\section*{Dissolution time of a GeO$_2$ film in still water}

\subsection*{Question}

A flat, uniform GeO$_2$ film of thickness $d$ lies on an insoluble substrate. At time $t=0$ it is covered by deep, still water that contains no germanium. While any oxide remains, the water touching it is saturated.

\begin{itemize}
\item[(a)] Set up the diffusion problem and show that the concentration depends on height and time through a single variable.
\item[(b)] Find the concentration profile.
\item[(c)] Find the dissolution flux and the amount dissolved per unit area.
\item[(d)] Find the remaining thickness and the time at which the film vanishes.
\item[(e)] Find how far the dissolved oxide has spread by then.
\item[(f)] Parts (a) to (d) hold the oxide surface in place. Let it recede, and find the first correction to the dissolution time.
\item[(g)] Evaluate the results for a film of 100 nm at 60 $^\circ$C.
\end{itemize}

\subsection*{Premises and conventions}

The coordinate $x$ is the height above the initial oxide surface, positive into the water. The concentration $c(x,t)$ is the number of dissolved GeO$_2$ formula units per volume of liquid. Every dissolved germanium atom counts as one formula unit, whatever water it has bound. The film contains $N$ formula units per volume, and the solubility $c_s$ is expressed in the same unit as $N$. The premises are as follows.

\begin{enumerate}
\item The film is wide compared with all heights that matter, so the problem has one dimension.
\item The water is at rest and has no upper boundary within reach. Dissolved oxide moves by diffusion alone, with a constant coefficient $D$.
\item The temperature is uniform and constant, so $D$ and $c_s$ are constants.
\item At the oxide surface $c=c_s$ for all $t>0$ until the film is gone.
\item Initially $c=0$ throughout the water. Dissolved oxide is neither precipitated nor consumed.
\item In parts (a) to (e) the liquid occupies $x>0$ at all times. Part (f) replaces this premise.
\end{enumerate}

\subsection*{(a) The diffusion problem and its single variable}

Let $j$ be the number of formula units crossing unit area per unit time in the direction of increasing $x$. Fick's first law gives
\begin{equation}
j=-D\,\frac{\partial c}{\partial x}.
\label{fick}
\end{equation}
A thin layer between $x$ and $x+\mathrm{d}x$ gains $j(x)-j(x+\mathrm{d}x)$ units per area and time. Since nothing is created or consumed there, $\partial c/\partial t=-\partial j/\partial x$. With (\ref{fick}) and constant $D$ this becomes
\begin{equation}
\frac{\partial c}{\partial t}=D\,\frac{\partial^2 c}{\partial x^2},\qquad x>0,\ t>0.
\label{diff}
\end{equation}
The premises supply the conditions
\begin{equation}
c(0,t)=c_s,\qquad c(x,0)=0,\qquad c\to0\ \ \mbox{as}\ \ x\to\infty.
\label{cond}
\end{equation}

The problem has one solution at most among profiles for which $c$ and $\partial c/\partial x$ vanish at large height and $\int_0^\infty c^2\,\mathrm{d}x$ tends to zero as $t\to0$. To see this, let $w$ be the difference of two such solutions. It obeys (\ref{diff}) and vanishes at $x=0$. Integration by parts then gives
\begin{equation}
\frac{\mathrm{d}}{\mathrm{d}t}\int_0^\infty w^2\,\mathrm{d}x
=2D\int_0^\infty w\,\frac{\partial^2 w}{\partial x^2}\,\mathrm{d}x
=-2D\int_0^\infty\left(\frac{\partial w}{\partial x}\right)^2\mathrm{d}x\le0 .
\label{unique}
\end{equation}
The boundary terms are absent because $w=0$ at the surface and $w\,\partial w/\partial x\to0$ far away. The integral of $w^2$ starts from zero, cannot increase and cannot be negative. Hence $w=0$, and the two solutions coincide.

Now replace $x$ by $\kappa x$ and $t$ by $\kappa^2t$, with any $\kappa>0$. Both sides of (\ref{diff}) acquire the same factor, and the conditions (\ref{cond}) are unchanged. If $c(x,t)$ is the solution, then $c(\kappa x,\kappa^2t)$ is also a solution. By uniqueness the two are equal. Choosing $\kappa=1/\sqrt{t/t_0}$ with a fixed reference time $t_0$ turns the second argument into $t_0$, so $c$ depends on $x/\sqrt t$ alone. A convenient dimensionless form is
\begin{equation}
c(x,t)=c_s f(y),\qquad y=\frac{x}{2\sqrt{Dt}} .
\label{ansatz}
\end{equation}

\subsection*{(b) The concentration profile}

The definition of $y$ gives $\partial y/\partial t=-y/(2t)$ and $\partial y/\partial x=1/(2\sqrt{Dt})$. Therefore
\begin{equation}
\frac{\partial c}{\partial t}=-\frac{c_s y}{2t}\,f'(y),\qquad
D\,\frac{\partial^2c}{\partial x^2}=\frac{c_s}{4t}\,f''(y).
\label{derivs}
\end{equation}
Equating these expressions and multiplying by $4t/c_s$ leaves the ordinary differential equation
\begin{equation}
f''+2y f'=0 .
\label{ode}
\end{equation}
It is of first order in $f'$, and its solution is $f'=A\,\mathrm{e}^{-y^2}$ with a constant $A$. The surface condition is $f(0)=1$. The initial condition and the condition at great height both become $f(\infty)=0$, because $y\to\infty$ in either case. Integrating $f'$ from zero to infinity gives
\begin{equation}
-1=A\int_0^\infty\mathrm{e}^{-y^2}\,\mathrm{d}y=A\,\frac{\sqrt\pi}{2},
\qquad A=-\frac{2}{\sqrt\pi}.
\label{constant}
\end{equation}
With the complementary error function
\begin{equation}
\mathrm{erfc}(y)=\frac{2}{\sqrt\pi}\int_y^\infty\mathrm{e}^{-u^2}\,\mathrm{d}u
\label{erfcdef}
\end{equation}
the profile is
\begin{equation}
c(x,t)=c_s\,\mathrm{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).
\label{profile}
\end{equation}
It decays at large $x$ together with its slope. The integral of its square over height is proportional to $\sqrt t$ and so tends to zero as $t\to0$. The profile therefore belongs to the class for which uniqueness was shown.

\subsection*{(c) Flux and dissolved amount}

The slope of $\mathrm{erfc}(y)$ at $y=0$ is $-2/\sqrt\pi$. Equation (\ref{fick}) then gives the flux leaving the oxide,
\begin{equation}
j(0,t)=D c_s\,\frac{2}{\sqrt\pi}\,\frac{1}{2\sqrt{Dt}}
=c_s\sqrt{\frac{D}{\pi t}} .
\label{flux}
\end{equation}
The flux grows without bound as $t\to0$, since the premises place saturated liquid directly against pure water at the start. The singularity is of the form $t^{-1/2}$ and can be integrated. The number of formula units dissolved per unit area up to time $t$ is
\begin{equation}
M(t)=\int_0^t c_s\sqrt{\frac{D}{\pi u}}\;\mathrm{d}u
=2c_s\sqrt{\frac{Dt}{\pi}} .
\label{uptake}
\end{equation}

The same quantity must be found in the liquid. For this check, and for later parts, integrate $\mathrm{erfc}$ by parts from an arbitrary lower limit $a$:
\begin{equation}
\int_a^\infty\mathrm{erfc}(y)\,\mathrm{d}y
=-a\,\mathrm{erfc}(a)+\frac{2}{\sqrt\pi}\int_a^\infty y\,\mathrm{e}^{-y^2}\,\mathrm{d}y
=\frac{\mathrm{e}^{-a^2}}{\sqrt\pi}-a\,\mathrm{erfc}(a).
\label{ierfc}
\end{equation}
The upper boundary term vanishes because $y\,\mathrm{erfc}(y)\to0$ as $y\to\infty$. With $a=0$ the integral equals $1/\sqrt\pi$. Since $\mathrm{d}x=2\sqrt{Dt}\,\mathrm{d}y$, the liquid contains
\begin{equation}
\int_0^\infty c\,\mathrm{d}x=2c_s\sqrt{Dt}\,\frac{1}{\sqrt\pi}=M(t),
\label{stored}
\end{equation}
in agreement with (\ref{uptake}). What has left the film is what the water holds.

\subsection*{(d) Remaining thickness and dissolution time}

Let $h(t)$ be the remaining thickness. The film has lost $N(d-h)$ formula units per unit area, and this number equals $M(t)$. Hence
\begin{equation}
h(t)=d-\frac{2c_s}{N}\sqrt{\frac{Dt}{\pi}} .
\label{thickness}
\end{equation}
The film vanishes at the time $t_d$ for which $h(t_d)=0$. This requires $\sqrt{Dt_d/\pi}=Nd/(2c_s)$, and squaring gives
\begin{equation}
t_d=\frac{\pi N^2d^2}{4Dc_s^2} .
\label{time}
\end{equation}
The ratio $N/c_s$ is dimensionless and $d^2/D$ is a time, so the dimensions agree.

In terms of $t_d$, equation (\ref{thickness}) reads
\begin{equation}
\frac{h(t)}{d}=1-\sqrt{\frac{t}{t_d}},\qquad 0\le t\le t_d .
\label{scaled}
\end{equation}
Half of the film is gone after one quarter of the dissolution time. The rate of thinning is
\begin{equation}
-\frac{\mathrm{d}h}{\mathrm{d}t}=\frac{d}{2\sqrt{t\,t_d}},
\label{rate}
\end{equation}
which falls to $d/(2t_d)$ at the moment the film disappears. This final rate is half the mean rate $d/t_d$. Thinning slows down because the layer of germanium-bearing water thickens and the concentration gradient at the surface becomes smaller.

Equation (\ref{time}) also gives the scaling. Doubling the thickness multiplies the time by four. Doubling the solubility divides it by four, while doubling the diffusion coefficient divides it by two. The solubility enters squared because it raises the flux in proportion at each instant, and the dissolved amount grows as the square root of time.

\subsection*{(e) Spread of the dissolved oxide}

Define the length
\begin{equation}
\ell=\frac{Nd}{c_s} .
\label{ell}
\end{equation}
A water layer of depth $\ell$, saturated throughout, holds $c_s\ell=Nd$ formula units per unit area, which is the content of the whole film. With the surface held in place, a still layer shallower than $\ell$ cannot take up the film without exceeding $c_s$. In terms of this length the dissolution time is
\begin{equation}
t_d=\frac{\pi\ell^2}{4D},\qquad \sqrt{Dt_d}=\frac{\sqrt\pi}{2}\,\ell .
\label{tell}
\end{equation}
The relevant diffusion distance is therefore set by $\ell$, which exceeds the film thickness by the factor $N/c_s$.

The share of the dissolved oxide above a height $x=2a\sqrt{Dt}$ follows from (\ref{ierfc}), divided by its value $1/\sqrt\pi$ at $a=0$:
\begin{equation}
\phi(a)=\mathrm{e}^{-a^2}-\sqrt\pi\,a\,\mathrm{erfc}(a).
\label{tail}
\end{equation}
For $a=2$ the height is $4\sqrt{Dt}$ and the share above it is 0.173 percent. At $t=t_d$ this height equals $2\sqrt\pi\,\ell$, by (\ref{tell}).

\subsection*{(f) Receding surface}

The oxide surface now lies at $x=-s(t)$, where $s$ is the thickness already lost, and the liquid occupies $x>-s(t)$. Premise 6 is replaced by a premise on volumes: partial volumes in the liquid are constant, and each formula unit that dissolves enlarges the liquid by $1/N$, the volume it had in the film.

The liquid then gains exactly the volume that the film vacates, and the water far above stays at rest. For constant partial volumes the volume-averaged velocity in one dimension does not depend on $x$. It is zero far above and hence zero everywhere. Equation (\ref{diff}) therefore still holds in the liquid, with $D$ defined relative to the volume-averaged velocity.

The scaling of part (a) suggests a surface that recedes as
\begin{equation}
s(t)=2\lambda\sqrt{Dt},
\label{front}
\end{equation}
with a constant $\lambda>0$ to be found. The surface then sits at the fixed value $y=-\lambda$. A multiple of $\mathrm{erfc}(y)$ solves (\ref{diff}) and vanishes at great height. The multiple that equals $c_s$ at the surface is
\begin{equation}
c(x,t)=c_s\,\frac{\mathrm{erfc}(y)}{\mathrm{erfc}(-\lambda)},\qquad y\ge-\lambda .
\label{movingprofile}
\end{equation}
Conservation of germanium requires the lost part of the film to equal the content of the liquid,
\begin{equation}
N s(t)=\int_{-s(t)}^{\infty}c\,\mathrm{d}x .
\label{balance}
\end{equation}
Insert (\ref{front}) and (\ref{movingprofile}), use (\ref{ierfc}) with $a=-\lambda$, and divide by $2N\sqrt{Dt}$. With the abbreviation $\varepsilon=c_s/N$ this gives
\begin{equation}
\lambda=\varepsilon\left[\frac{\mathrm{e}^{-\lambda^2}}{\sqrt\pi\,\mathrm{erfc}(-\lambda)}+\lambda\right].
\label{lambda1}
\end{equation}
Time has dropped out, which confirms that the form (\ref{front}) is consistent. Collecting the terms in $\lambda$ yields
\begin{equation}
\sqrt\pi\,\lambda\,\mathrm{e}^{\lambda^2}\,\mathrm{erfc}(-\lambda)=\frac{\varepsilon}{1-\varepsilon} .
\label{lambda2}
\end{equation}
For $\lambda>0$ the three factors $\lambda$, $\mathrm{e}^{\lambda^2}$ and $\mathrm{erfc}(-\lambda)$ are positive and increasing. The left side thus rises steadily from zero to infinity, and for $0<\varepsilon<1$ there is exactly one root $\lambda$.

The film vanishes when $s=d$, that is, at
\begin{equation}
t_*=\frac{d^2}{4D\lambda^2} .
\label{tstar}
\end{equation}
For small $\varepsilon$ the root is small. Since $\mathrm{erfc}(-\lambda)=1+2\lambda/\sqrt\pi+O(\lambda^3)$ and $\mathrm{e}^{\lambda^2}=1+O(\lambda^2)$, equation (\ref{lambda2}) becomes
\begin{equation}
\sqrt\pi\,\lambda+2\lambda^2+O(\lambda^3)=\varepsilon+\varepsilon^2+O(\varepsilon^3).
\label{expand}
\end{equation}
The first order gives $\lambda=\varepsilon/\sqrt\pi$. To obtain the second order, write $\lambda=\varepsilon/\sqrt\pi+b\,\varepsilon^2$. The terms in $\varepsilon^2$ require $\sqrt\pi\,b+2/\pi=1$, so that
\begin{equation}
\lambda=\frac{\varepsilon}{\sqrt\pi}\left[1+\left(1-\frac2\pi\right)\varepsilon+O(\varepsilon^2)\right].
\label{lambdaseries}
\end{equation}
Substitution into (\ref{tstar}) gives
\begin{equation}
t_*=\frac{\pi N^2d^2}{4Dc_s^2}\left[1-2\left(1-\frac2\pi\right)\frac{c_s}{N}+O\!\left(\frac{c_s^2}{N^2}\right)\right].
\label{corrected}
\end{equation}
The leading term is $t_d$. Equation (\ref{time}) is thus the limit of the receding-surface result for $c_s/N\to0$. The first correction shortens the time, because $2/\pi<1$.

The first correction in (\ref{corrected}) is compared with the full receding-surface result, obtained from the numerical root of (\ref{lambda2}), in a plot of $t_*/t_d$ against $c_s/N$. This ratio of times depends on no other parameter. The two curves nearly coincide up to $c_s/N$ of about one half, beyond which the full result falls clearly below the straight line of the first correction.

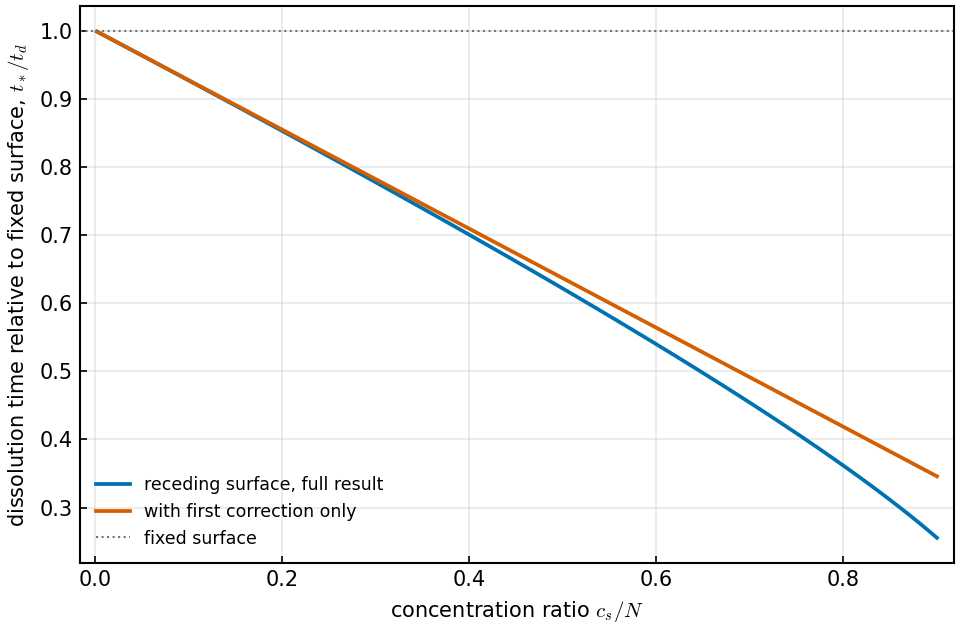

\subsection*{(g) Numerical illustration}

The film has $d=$ 100 nm and the water is at 60 $^\circ$C. The remaining parameters belong to a model system and are assumed for this temperature: a formula density $N=$ 2 × 10²² cm$^{-3}$, a solubility $c_s=$ 4 × 10¹⁹ cm$^{-3}$ and a diffusion coefficient $D=$ 2 × 10⁻⁹ m$^2$/s. The times below are therefore results of the model.

The concentration ratio is $c_s/N=$ 0.00200. The film fills a saturated water layer of depth $\ell=$ 50 $\mu$m, from (\ref{ell}). Equation (\ref{time}) then gives the dissolution time
\[
t_d=\frac{\pi N^2d^2}{4Dc_s^2},\qquad\mbox{with the value}
\]
$t_d=$ 0.9817 s. Half of the film is gone after 0.245 s, and the rate of thinning at the end is 50.9 nm/s. At $t_d$ all but 0.173 percent of the dissolved oxide lies within 177 $\mu$m of the surface.

For the receding surface, the numerical root of (\ref{lambda2}) is $\lambda=$ 0.00113, and (\ref{tstar}) gives $t_*=$ 0.9803 s. This is shorter than $t_d$ by 0.145 percent, in accordance with the first correction in (\ref{corrected}). For the assumed parameters, the film of 100 nm dissolves in 0.98 s.